\section*{Hydrogen regeneration time of a non-evaporable getter}

\paragraph{The statement.} A getter cartridge of mass $M$ is held at a constant temperature $T$ in a housing, and the hydrogen it gives off is drawn away through a narrow tube. Let $q$ be the hydrogen content per getter mass, let the equilibrium pressure obey Sieverts' law,
\begin{equation}
P=K(T)\,q^2 ,
\label{eq:sieverts}
\end{equation}
and let $S$ be the net pumping speed at the housing. Then the content falls from $q_i$ to $q_f$ in the time
\begin{equation}
t=\frac{M}{S\,K(T)}\left(\frac{1}{q_f}-\frac{1}{q_i}\right).
\label{eq:result}
\end{equation}
The premises are a constant $S$, a getter of uniform content in equilibrium with the gas around it, no back-pressure, and a gas phase whose share of the hydrogen can be left out of the balance. The clock starts with the getter already at $T$. The first derivation integrates a balance of continuous flows. The second counts atoms and adds up the waiting times between the departures of single molecules.

\paragraph{What $q$ measures.} Getter, housing, tube and pump chamber are all taken to be at $T$, and the gas is ideal $\mathrm{H_2}$. If $n$ hydrogen atoms are dissolved in the getter, they can form $n/2$ molecules. The content is the product of pressure and volume that these molecules would have at $T$, divided by the getter mass:
\begin{equation}
q=\frac{n\,k_BT}{2M}.
\label{eq:q}
\end{equation}
Its unit is $\mathrm{Pa\,m^3/kg}$. With $S$ in $\mathrm{m^3/s}$, the throughput $SP$ and the rate of change of $Mq$ have the same unit.

\paragraph{If the content is given in moles.} Let $c$ be the amount of $\mathrm{H_2}$ per getter mass, and write Sieverts' law as $P=K_c\,c^2$. Then $q=RTc$ and $K=K_c/(RT)^2$, with $R$ the gas constant, and Eq.~\eqref{eq:result} becomes
\begin{equation}
t=\frac{MRT}{S\,K_c}\left(\frac{1}{c_f}-\frac{1}{c_i}\right).
\label{eq:molar}
\end{equation}
The factor $RT$ appears because the pump removes a volume per unit time, while $c$ counts moles.

\section*{First derivation: a balance of throughputs}

\paragraph{Where the square comes from.} The chemical potential of a molecule in the ideal gas and that of an atom in a dilute solution are
\begin{equation}
\mu_2=\mu_2^\circ+k_BT\ln\frac{P}{P^\circ},\qquad
\mu_1=\mu_1^\circ+k_BT\ln\frac{q}{q^\circ},
\label{eq:mu}
\end{equation}
where the superscript marks a reference state. One molecule dissolves as two atoms, so equilibrium requires $\mu_2=2\mu_1$. Solving for the pressure gives
\begin{equation}
P=\frac{P^\circ}{(q^\circ)^2}\exp\!\left(\frac{2\mu_1^\circ-\mu_2^\circ}{k_BT}\right)q^2 .
\end{equation}
This is Eq.~\eqref{eq:sieverts}. The coefficient does not contain $q$, so it is a constant during a run at fixed temperature.

\paragraph{Which speed is meant.} The pump, of speed $S_p$, sits behind a tube of conductance $C$ and works at its own inlet pressure $P_p$. If tube and pump chamber store no gas, the same throughput $Q$ passes through both:
\begin{equation}
Q=C\,(P-P_p)=S_pP_p .
\end{equation}
Adding $P-P_p=Q/C$ to $P_p=Q/S_p$ eliminates the inlet pressure and leaves
\begin{equation}
Q=SP,\qquad \frac1S=\frac1C+\frac1{S_p}.
\label{eq:series}
\end{equation}
The speed in Eq.~\eqref{eq:result} is this series combination. It is smaller than $C$ however large the pump is.

\paragraph{The balance before anything is dropped.} Let $V$ be the free volume of the housing and $\tau$ the running time. The housing holds the amount $Mq$ in the solid and $PV$ in the gas. If its walls neither take up nor release hydrogen, the sum changes by what leaves through the tube:
\begin{equation}
\frac{d}{d\tau}\,(Mq+PV)=-SP .
\label{eq:balance}
\end{equation}
This is one equation for two unknowns, $q$ and $P$. The premise of equilibrium closes it: at each instant $P$ has the value that Eq.~\eqref{eq:sieverts} assigns to the present content. Then
\begin{equation}
\left(M+2VKq\right)\frac{dq}{d\tau}=-SKq^2 .
\label{eq:full}
\end{equation}
The second term in the bracket, divided by the first, is $2PV/(Mq)$, twice the ratio of the hydrogen in the gas to that in the solid. For $2PV/(Mq)\ll1$ the equation reduces to
\begin{equation}
M\,\frac{dq}{d\tau}=-SKq^2 .
\label{eq:ode}
\end{equation}

\paragraph{The integration.} The right side of Eq.~\eqref{eq:ode} is negative for $q>0$, so $q$ falls monotonically and can serve as the variable of integration. Since $M$, $S$ and $K$ are constant,
\begin{equation}
t=-\frac{M}{SK}\int_{q_i}^{q_f}\frac{dq}{q^2}
=\frac{M}{SK}\left(\frac1{q_f}-\frac1{q_i}\right),
\end{equation}
which is Eq.~\eqref{eq:result}. The minus sign has gone into the order of the two reciprocals, and $t$ is positive for $q_f<q_i$.

\paragraph{What the solution looks like.} Stopping the integral at an intermediate time gives the whole history:
\begin{equation}
q(\tau)=\frac{q_i}{1+SKq_i\tau/M},\qquad
\frac{1}{\sqrt{P(\tau)}}=\frac1{\sqrt{P_i}}+\frac{S\sqrt K}{M}\,\tau ,
\label{eq:history}
\end{equation}
with $P_i=Kq_i^2$. Thus $P^{-1/2}$ is a straight line in time, and its slope yields $K$ when $S$ and $M$ are known. Halving the content from $q$ to $q/2$ takes $M/(SKq)$, so each halving takes twice as long as the one before. Dropping the term $1/q_i$ from Eq.~\eqref{eq:result} gives a bound that is independent of the initial load,
\begin{equation}
t<\frac{M}{SKq_f}=\frac{Mq_f}{SP_f},\qquad P_f=Kq_f^2 .
\end{equation}
The bound is the hydrogen left at the end divided by the throughput at the end.

\section*{Second derivation: a sum of waiting times}

\paragraph{What is counted.} This route uses neither Sieverts' law, nor the series rule, nor a differential equation for the content as an input. The state of the housing is the integer $N$, the number of hydrogen atoms inside it. Of these, $2g$ are bound in $g$ gas molecules and $n=N-2g$ are dissolved. Each molecule lost to the pump lowers $N$ by two. The task is to find the rate of these losses at given $N$ and then the time taken by the whole sequence of losses.

\paragraph{The statistical weights.} Let the getter have $\sigma$ equivalent sites per unit mass, and let $z$ be the partition function of an atom on one site. The atoms do not interact, and $n\ll M\sigma$, so that the number of arrangements $\binom{M\sigma}{n}$ may be replaced by $(M\sigma)^n/n!$. Put $Z=M\sigma z$. Let $V\zeta$ be the partition function of one gas molecule, including its binding energy and its internal states, with the same zero of energy as in $z$. In the canonical ensemble at fixed $N$, the state with $g$ molecules has the weight
\begin{equation}
w_g=\frac{Z^{\,N-2g}}{(N-2g)!}\,\frac{(V\zeta)^g}{g!}.
\end{equation}

\paragraph{The gas density without summing the partition function.} Neighbouring weights are related by
\begin{equation}
(g+1)\,w_{g+1}=\frac{V\zeta}{Z^2}\,(N-2g)(N-2g-1)\,w_g .
\end{equation}
Sum this over all allowed $g$. At the largest $g$ both sides vanish, because fewer than two dissolved atoms remain. The left side sums to $\sum_g g\,w_g$, and division by $\sum_g w_g$ gives the mean number density of molecules,
\begin{equation}
\nu=\frac{\langle g\rangle}{V}=\frac{\zeta}{Z^2}\,\langle n(n-1)\rangle .
\end{equation}
The density is proportional to the number of pairs of dissolved atoms. Now
\begin{equation}
n(n-1)=N(N-1)-4Ng+2g+4g^2
\end{equation}
lies between $N(N-1)-4Ng$ and $N(N-1)$. Replacing $n$ by $N$ therefore makes a relative error of at most $4\langle g\rangle/(N-1)$. For $4\langle g\rangle\ll N$,
\begin{equation}
\nu=\frac{\zeta}{Z^2}\,N(N-1).
\label{eq:density}
\end{equation}

\paragraph{How often a molecule enters the tube.} Let the tube have the uniform cross-section $A$, and let $m$ be the mass of a molecule. In a Maxwellian gas the number of molecules crossing the mouth per unit time is $\nu a$, where
\begin{equation}
a=A\sqrt{\frac{m}{2\pi k_BT}}\int_0^\infty v_x\,e^{-mv_x^2/2k_BT}\,dv_x=\frac{A\bar v}{4},
\qquad \bar v=\sqrt{\frac{8k_BT}{\pi m}} .
\label{eq:aperture}
\end{equation}

\paragraph{Entering is not yet leaving.} In molecular flow each molecule travels independently of the others. Let $W$ be the probability that a molecule entering the tube comes out at the far end; by symmetry it is the same in both directions. In the pump chamber the molecule loses the memory of its direction. The pump captures molecules at the rate $S_p$ times their density there, and the tube mouth receives them at the rate $a$ times that density. Capture therefore comes first with the probability $\beta=S_p/(S_p+a)$.

A molecule that instead re-enters the tube is returned to the pump chamber with the probability $1-W$ and has another chance. Summing over the number $k$ of such returns gives the probability $\eta$ that a molecule entering from the housing is captured without coming back to it:
\begin{equation}
\eta=W\beta\sum_{k=0}^\infty\bigl[(1-\beta)(1-W)\bigr]^k
=\frac{W\beta}{\beta+W(1-\beta)} .
\end{equation}
Since $(1-\beta)/\beta=a/S_p$, the reciprocal of $a\eta$ is
\begin{equation}
\frac1{a\eta}=\frac1{aW}+\frac1{S_p}.
\label{eq:eta}
\end{equation}
Between two gases at rest the tube carries a net number flow of $aW$ times the difference of their densities, so $aW$ is its conductance $C$. Hence $a\eta$ is the net speed $S$, obtained here from the fate of one molecule.

\paragraph{The rate of one step.} Molecules are lost at the mean rate $\nu a\eta=\nu S$. With Eq.~\eqref{eq:density}, the step $N\to N-2$ has the rate
\begin{equation}
r_N=\lambda\,N(N-1),\qquad \lambda=\frac{S\zeta}{Z^2}.
\label{eq:rate}
\end{equation}
The losses are taken to form a Markov process with these rates, and flight times through the tube are set to zero. The probability that the state $N$ survives for a time $\tau$ is then $e^{-r_N\tau}$. The waiting time in that state has the mean $1/r_N$ and the variance $1/r_N^2$, and different waiting times are independent.

\paragraph{The sum.} Let $N_i$ and $N_f$ be the initial and final numbers, with $N_i>N_f\ge1$ and an even difference. The process visits each of the states $N_i,N_i-2,\dots,N_f+2$ once, so the mean duration is
\begin{equation}
\langle t\rangle=\frac1\lambda\sum_{N=N_f+2,\,N_f+4,\,\dots}^{N_i}\frac1{N(N-1)} .
\label{eq:sum}
\end{equation}
Each term lies between $1/[(N-1)(N+1)]$ and $1/[N(N-2)]$. In partial fractions,
\begin{equation}
\frac12\left(\frac1{N-1}-\frac1{N+1}\right)<\frac1{N(N-1)}<\frac12\left(\frac1{N-2}-\frac1N\right).
\end{equation}
Both bounds telescope when $N$ advances in steps of two, which gives
\begin{equation}
\frac1{2\lambda}\left(\frac1{N_f+1}-\frac1{N_i+1}\right)<\langle t\rangle<
\frac1{2\lambda}\left(\frac1{N_f}-\frac1{N_i}\right).
\label{eq:bounds}
\end{equation}
The lower bound is the upper one multiplied by $N_fN_i/[(N_f+1)(N_i+1)]$, a factor greater than $1-2/N_f$. For $N_f\gg1$ the mean duration is therefore the upper bound, with a relative error below $2/N_f$.

\paragraph{Back to laboratory quantities.} For large $N$, Eq.~\eqref{eq:density} and the ideal gas law give $P=\nu k_BT=k_BT\zeta N^2/Z^2$. By Eq.~\eqref{eq:q}, with $n$ replaced by $N$ as before, $N=2Mq/(k_BT)$. The pressure is thus $Kq^2$, with
\begin{equation}
K=\frac{4M^2\zeta}{k_BT\,Z^2}=\frac{4\zeta}{k_BT\,\sigma^2z^2},
\qquad\text{so that}\qquad
\lambda=\frac{SK\,k_BT}{4M^2}.
\label{eq:K}
\end{equation}
Sieverts' law has come out as a result, with a coefficient independent of the getter mass. Substitution in the upper bound of Eq.~\eqref{eq:bounds} gives
\begin{equation}
\langle t\rangle=\frac{2M^2}{SK\,k_BT}\cdot\frac{k_BT}{2M}\left(\frac1{q_f}-\frac1{q_i}\right)
=\frac{M}{SK}\left(\frac1{q_f}-\frac1{q_i}\right),
\end{equation}
which is Eq.~\eqref{eq:result} again. The factor $4$ in Eq.~\eqref{eq:K} is cancelled by two halves: one from the step of two atoms in the sum, the other from the two atoms per molecule in the definition of $q$.

\paragraph{Why a mean can stand for a single run.} The variances of independent waiting times add. For $N_f\gg1$ the sum of $1/r_N^2$ in steps of two becomes half the integral of $1/(\lambda^2N^4)$, so that
\begin{equation}
\operatorname{Var}t=\frac{N_f^{-3}-N_i^{-3}}{6\lambda^2},\qquad
\frac{\operatorname{Var}t}{\langle t\rangle^2}=\frac23\,\frac{N_f^{-3}-N_i^{-3}}{\left(N_f^{-1}-N_i^{-1}\right)^2}.
\label{eq:variance}
\end{equation}
At a fixed ratio $N_i/N_f$ the relative standard deviation falls as $N_f^{-1/2}$.

\section*{What each route assumes}

\paragraph{The first route.} It treats the content as a continuous variable without fluctuations. It takes $K$, $C$ and $S_p$ as given coefficients and requires them to stay constant between $P_i$ and $P_f$. The chemical potentials of Eq.~\eqref{eq:mu} are sufficient for Sieverts' law, but the later steps use the law and not its origin. The route therefore applies to any getter that obeys Eq.~\eqref{eq:sieverts} over the range of the run, and to any outlet whose throughput is proportional to $P$. It needs no picture of sites or trajectories, and it gives no information on the scatter of $t$.

\paragraph{The second route.} It assumes equivalent, sparsely occupied sites and no interaction between dissolved atoms. It assumes the canonical distribution at each $N$, Maxwellian gas at both mouths of the tube, molecular flow, and losses without memory. To reach Eq.~\eqref{eq:result} it also needs $N_f\gg1$. In return for these more specific premises it derives the square in Sieverts' law, the series rule for $S$, and the variance of the duration.

\paragraph{Both routes.} Both assume one constant temperature, ideal hydrogen gas, inert walls, and no storage in tube or pump chamber. Both also assume that the housing stores a negligible share of gas, that the pump returns nothing, that the surface keeps the gas in equilibrium, that the content is uniform, and that the square law holds up to $q_i$. The agreement of the routes checks the algebra and cannot test premises that they share. The next five comments lift the last five premises one at a time; $t$ continues to mean the value of Eq.~\eqref{eq:result}.

\paragraph{Gas stored in the housing.} Integrating Eq.~\eqref{eq:full} with its volume term gives
\begin{equation}
t_V=t+\frac{2V}{S}\ln\frac{q_i}{q_f}.
\label{eq:tV}
\end{equation}
The added part of the integrand is the fraction $2VKq/M$ of the original one, so the relative increase is at most $2P_iV/(Mq_i)$. Since $PV=\langle g\rangle k_BT$, the parameter $2PV/(Mq)$ of the first route equals $4\langle g\rangle/n$. For large $N$ and a small gas share, this is the parameter that the second route required to be small.

\paragraph{Back-pressure.} Let the pump draw $S_p(P_p-P_b)$, with a constant ultimate pressure $P_b$. The steps that led to Eq.~\eqref{eq:series} now give $Q=S(P-P_b)$. With $q_b=\sqrt{P_b/K}$ and $q_f>q_b$,
\begin{equation}
t_b=\frac{M}{SK}\int_{q_f}^{q_i}\frac{dq}{q^2-q_b^2}
=\frac{M}{SKq_b}\left(\operatorname{artanh}\frac{q_b}{q_f}-\operatorname{artanh}\frac{q_b}{q_i}\right).
\label{eq:tb}
\end{equation}
The integrand exceeds $1/q^2$ by at most the factor $1/(1-P_b/P_f)$. A sufficient condition for Eq.~\eqref{eq:result} is thus $P_b\ll P_f$: the comparison is with the final pressure. As $q_f$ approaches $q_b$, the time diverges.

\paragraph{A finite rate at the surface.} Let the getter have the area $A_g$ and a constant sticking probability $s$. It then absorbs the throughput $S_gP$, with $S_g=sA_g\bar v/4$. Let its rate of desorption depend on $q$ and $T$ but not on $P$. That rate must balance absorption at equilibrium, so it is $S_gKq^2$. Equating the net release $S_g(Kq^2-P)$ to $SP$ gives $P=Kq^2/(1+S/S_g)$, and therefore
\begin{equation}
t_s=t\left(1+\frac{S}{S_g}\right).
\label{eq:ts}
\end{equation}
Equilibrium at the surface requires $S\ll S_g$, meaning that a released molecule is far more likely to be reabsorbed than pumped away. Because $S<C$, a tube with $C\ll S_g$ ensures this.

\paragraph{Diffusion inside the getter.} Take the getter as a layer $0<y<L$ with a constant diffusion coefficient $D$, sealed at $y=0$, open at $y=L$, and initially uniform. Let $\bar q$ be the mean content and $q_s$ the content at the open face. The mean falls at the rate $j=-d\bar q/d\tau=SKq_s^2/M$, and the boundary condition is $-D\,\partial q/\partial y=Lj$ at $y=L$. Write $q=\bar q+\sum_{l\ge1}b_l\cos(l\pi y/L)$. Projecting the diffusion equation on each cosine gives
\begin{equation}
\frac{db_l}{d\tau}=-\kappa_lb_l-2(-1)^lj,\qquad \kappa_l=\frac{Dl^2\pi^2}{L^2}.
\end{equation}
Solving with $b_l(0)=0$ and evaluating the series at $y=L$ yields
\begin{equation}
\bar q-q_s=2\sum_{l\ge1}\int_0^\tau j(\tau')\,e^{-\kappa_l(\tau-\tau')}\,d\tau' .
\end{equation}
Since $j\ge0$, it follows that $q_s\le\bar q\le q_i$, and hence $j\le SKq_i^2/M$. With $2\sum_l1/\kappa_l=L^2/(3D)$, the surface content lies below the mean by at most
\begin{equation}
\delta=\frac{L^2}{3D}\,\frac{SKq_i^2}{M}.
\end{equation}
For $\delta<q_f$, inserting $\bar q-\delta\le q_s\le\bar q$ in the rate $j$ brackets the time $t_D$ that the mean content needs to reach $q_f$:
\begin{equation}
t\le t_D\le\frac{M}{SK}\left(\frac1{q_f-\delta}-\frac1{q_i-\delta}\right).
\label{eq:tD}
\end{equation}
Thus $\delta\ll q_f$ is sufficient for Eq.~\eqref{eq:result}. Since $\delta$ is proportional to $S$, narrowing the tube helps to meet this condition too.

\paragraph{Filling of the sites.} Let each site hold at most one atom, so that the full getter has the content $q_m=\sigma k_BT/2$. Keeping the binomial number of arrangements replaces $q$ by $q/(1-q/q_m)$ in the chemical potential of Eq.~\eqref{eq:mu}. The pressure becomes $Kq^2/(1-q/q_m)^2$, and the balance integrates to
\begin{equation}
t_m=\frac{M}{SK}\int_{q_f}^{q_i}\frac{(1-q/q_m)^2}{q^2}\,dq
=t-\frac{M}{SK}\left(\frac{2}{q_m}\ln\frac{q_i}{q_f}-\frac{q_i-q_f}{q_m^2}\right).
\label{eq:tm}
\end{equation}
The integrand shows that $t_m$ lies between $(1-q_i/q_m)^2\,t$ and $t$. Filling shortens the regeneration, and $q_i\ll q_m$ is sufficient for Eq.~\eqref{eq:result}.

\section*{The premises checked on a model cartridge}

\paragraph{The time.} A model cartridge of 20 g is to be regenerated at 800 K from 0.1 to 0.02 mol of $\mathrm{H_2}$ per kilogram. The tube has a diameter of 5 mm, the pump has a speed of 50 L/s, and the molecular mass is 2.016 amu. Assume a transmission probability $W$ of 0.2 and a Sieverts coefficient $K_c$ of 50 $\mathrm{Pa\,kg^2/mol^2}$. The results below belong to this model.

Equation~\eqref{eq:aperture} gives an aperture speed $a$ of 14.2 L/s. The conductance is then 2.85 L/s and the net speed 2.69 L/s. The content falls from 665 to 133 $\mathrm{Pa\,m^3/kg}$, and the pressure from 0.50 to 0.020 Pa. Equation~\eqref{eq:result}, or equally Eq.~\eqref{eq:molar}, gives a regeneration time of 11.0 h. The last halving of the content takes 6.86 h, more than half of the total.

\paragraph{Pump or tube.} By Eq.~\eqref{eq:series}, the time is the sum of a part proportional to $1/C$ and a part proportional to $1/S_p$. Doubling the pump speed shortens it to 10.7 h, and an infinite pump speed would leave 10.4 h. Doubling the conductance instead shortens it to 5.79 h.

\paragraph{The premises of the second route.} For hard spheres of an assumed diameter $d$ of 0.3 nm, the mean free path $k_BT/(\sqrt2\,\pi d^2P)$ is 55 mm at the initial pressure. This is more than ten tube diameters, and it grows as the pressure falls, in keeping with the premise of molecular flow. The relative standard deviation of the duration, from Eq.~\eqref{eq:variance}, is below one part in a billion.

\paragraph{The shared premises.} Assume a free volume of 0.5 L, an ultimate pressure of 0.0001 Pa, a getter area of 0.05 $\mathrm{m^2}$ and a sticking probability of 0.01. Assume further a layer thickness of 0.05 mm, a diffusion coefficient of 0.0001 $\mathrm{mm^2/s}$ and 10 mol of sites per kilogram. Taken one at a time, the five effects change the regeneration time as follows.

\begin{center}
\begin{tabular}{lll}
Effect & Equation & Change of the time \\
\hline
Gas stored in the housing & \eqref{eq:tV} & longer by 0.60 s \\
Back-pressure & \eqref{eq:tb} & longer by 82 s \\
Finite surface rate & \eqref{eq:ts} & longer by 294 s \\
Internal diffusion & \eqref{eq:tD} & longer by at most 201 s \\
Filling of the sites & \eqref{eq:tm} & shorter by 633 s \\
\end{tabular}
\end{center}

For this model cartridge the filling of the sites is the largest of the five, and each changes the time given by Eq.~\eqref{eq:result} by less than 2 percent.

Filling of the sites is the largest effect only while the final content is high: in a deeper regeneration its share shrinks, the bound on diffusion grows, and back-pressure takes the lead as $P_f$ falls toward $P_b$. The curves show the size of each change relative to $t$ against $c_f$, with $c_i$ held at 0.1 mol/kg and all other parameters as above; the vertical line marks the case of the table, 0.02 mol/kg. The finite surface rate adds a constant 0.74 percent, and the gas stored in the housing is negligible throughout.

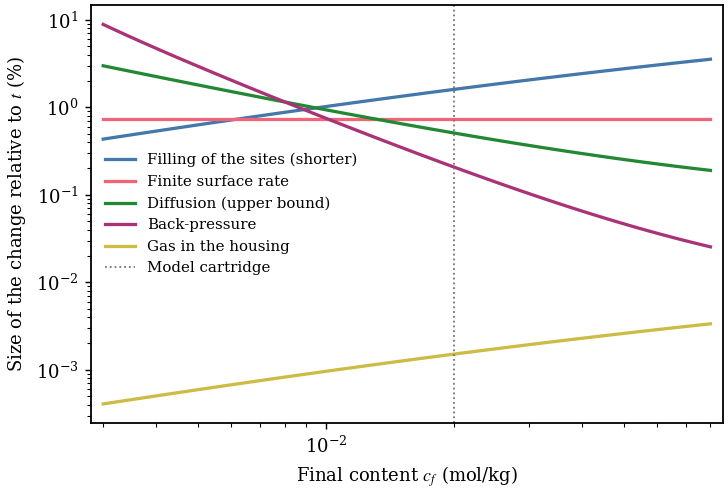

